When the gas is not cold: a correction to the electron drift speed

For a constant mean free path, electrons drift at a speed W that depends on the fraction δ of their energy lost per collision:

W = (δ/2)^(1/4) (eEL/m)^(1/2),  W/v = (δ/2)^(1/2)

Here m is the electron mass, e the magnitude of its charge, E the field strength, L the mean free path and v the random speed. One assumption behind this result is that the gas is cold, so that its atoms are at rest. This tutorial finds where that assumption enters, replaces it by a gas temperature T, and sizes the change for argon process gas in a sputter tool at E/N = 1 Td.

1. Premises and the cold-gas result

The electrons are in a steady, uniform state. One random speed v represents them all, and they collide at the rate v/L. Each collision removes the drift momentum mW on average. The losses are elastic, and W² is dropped beside v². The balances of momentum and energy are then

mWv/L = eE    (1)

eEW = δ (v/L) (½mv²)    (2)

Putting eE from (1) into (2) gives W² = δv²/2, which is the stated ratio W/v. Equation (1) also reads Wv = eEL/m. Multiplying this by W/v = (δ/2)^(1/2) and taking the square root gives the stated W.

2. Where the cold gas enters

The right side of (2) describes energy flowing from electrons to atoms. Moving atoms also return energy to electrons, so this is the term that must be recalculated.

Let the atoms have mass M, density N and a Maxwellian velocity distribution at temperature T. Let the cross section σ be constant and the scattering isotropic in the center-of-mass frame, with L = 1/(Nσ). For an electron of velocity vector v and an atom of velocity vector V, define

g = v − V,  C = (mv + MV)/(m + M),

so that v = C + Mg/(m + M). The collision preserves C and the magnitude of g, but makes the direction of g random. The cross term between C and g therefore averages to zero after the collision, and the mean energy lost by the electron is

ΔE = [mM/(m + M)] C·g,

C·g = [mv² − MV² + (M − m) v·V]/(m + M).

For atoms at rest this gives δ = 2mM/(m + M)², or δ = 2m/M to leading order in m/M.

3. The energy loss in a warm gas

The collision rate with atoms of velocity V is proportional to |g|. An electron meets oncoming atoms more often than receding ones, and head-on encounters return more energy. To first order in V/v,

|g| = v − v·V/v.

The thermal averages are ⟨V⟩ = 0, ⟨V²⟩ = 3kT/M and ⟨(v·V)²⟩ = v²kT/M. To leading order in m/M, at fixed kT/(mv²), the average of |g| C·g has three parts:

mv³/M from the electron's own energy,
−3kTv/M from the energy of the atoms,
−kTv/M from the more frequent head-on encounters.

Multiplying their sum by m/L gives the energy lost per unit time:

P = δ (v/L) (½mv² − 2kT)    (3)

Leaving out the change in collision rate would put 3kT/2 in place of 2kT. Equilibrium decides between them: with no field, electrons with a Maxwellian distribution at the gas temperature must exchange no net energy with the gas. The average of v(½mv² − 2kT) over that distribution is indeed zero.

The momentum balance keeps its form. Terms linear in V average to zero there, and the remaining thermal terms are of relative order kT/(Mv²), which vanishes in the same limit.

4. The first correction

Write ε = ½mv² for the random energy, and ε₀ for its cold-gas value. Replacing the right side of (2) by (3), and taking W from (1), gives

(eEL)² = 2δ ε(ε − 2kT).

At T = 0 this is ε₀ = eEL/(2δ)^(1/2). The warm-gas equation becomes

ε² − 2kTε = ε₀².

With t = kT/ε₀, its positive root is

ε/ε₀ = t + (1 + t²)^(1/2) = exp(asinh t).

By (1), W is proportional to 1/v and hence to ε^(−1/2). With W₀ for the cold-gas drift speed,

W/W₀ = exp(−½ asinh t) = 1 − t/2 + t²/8 + …    (4)

The first correction is thus −t/2. Its sign follows from the balances: the atoms return energy, the electrons move faster, they collide more often, and the field gives them less drift. The ratio W/v changes twice as much to first order, because W falls while v rises:

W/v = (δ/2)^(1/2) (1 − t + …).

For elastic losses with δ = 2m/M, the parameter is

t = 2 (m/M)^(1/2) σkT/[e(E/N)].    (5)

At fixed E/N the gas density cancels. The correction grows in proportion to the gas temperature and falls in inverse proportion to E/N.

5. Size in the sputter tool

Take E/N = 1 Td, which is 10⁻²¹ V m², an atomic mass of 39.95 amu and a gas temperature of 400 K. The constant cross section is an assumed model parameter, σ = 5 × 10⁻²⁰ m². The numbers below therefore belong to this model of the process gas.

Energy gained per mean free path along the field, eEL: 20 meV
Fractional loss per collision, δ: 2.75 × 10⁻⁵
Cold-gas random energy, ε₀: 2.70 eV
Thermal energy, kT: 34.5 meV
Correction parameter, t: 0.0128
Cold-gas drift speed, W₀: 3610 m/s
Warm-gas drift speed from the closed form in (4): 3590 m/s

The first correction lowers the drift speed by 0.639 %. The closed form gives a reduction of 0.637 %. In this model, the cold-gas assumption therefore changes W by less than one percent. The ratio W/v falls by 1.27 %.

Although kT exceeds eEL here, the correction is small. The relevant comparison is between kT and ε₀, and ε₀ is larger than eEL by the factor 1/(2δ)^(1/2) = 135. Electrons that lose little energy per collision accumulate energy over many free paths, and this stored energy sets the scale against which the gas temperature counts.

6. When the correction reaches a chosen size

Equation (4) can be turned around. A relative reduction p of the drift speed requires

t = sinh[−2 ln(1 − p)].

For p = 10 %, this gives t = 0.212. Since t varies as 1/(E/N), the same model gas reaches that reduction at E/N = 0.0602 Td. For a process model that covers a range of fields, evaluate (5) at the lowest E/N and the highest gas temperature: t is largest there, and so is the reduction of W.

How far down in E/N does the first correction stand in for the closed form? The plot shows W/W₀ from both against E/N, for the model gas with an atomic mass of 39.95 amu, T = 400 K and σ = 5 × 10⁻²⁰ m². The curves are still close at the marked E/N, where the closed form gives a reduction of 10 %, but well below it the first correction clearly overstates the loss of drift speed.

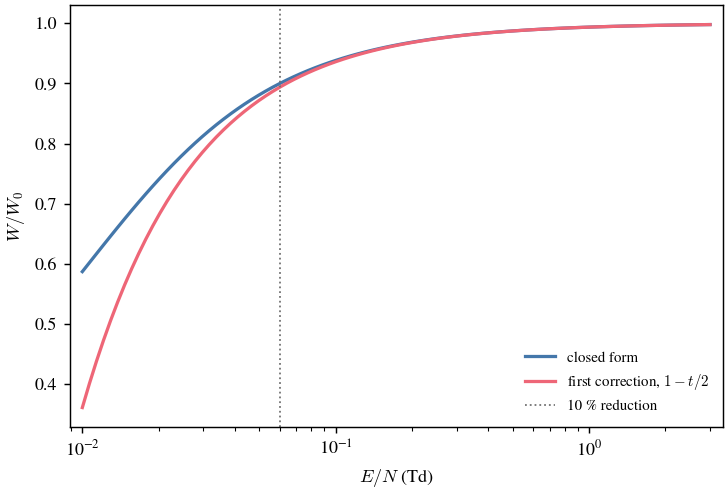

These results hold for elastic, isotropic scattering with a constant cross section, light electrons, and one representative electron speed in both balances.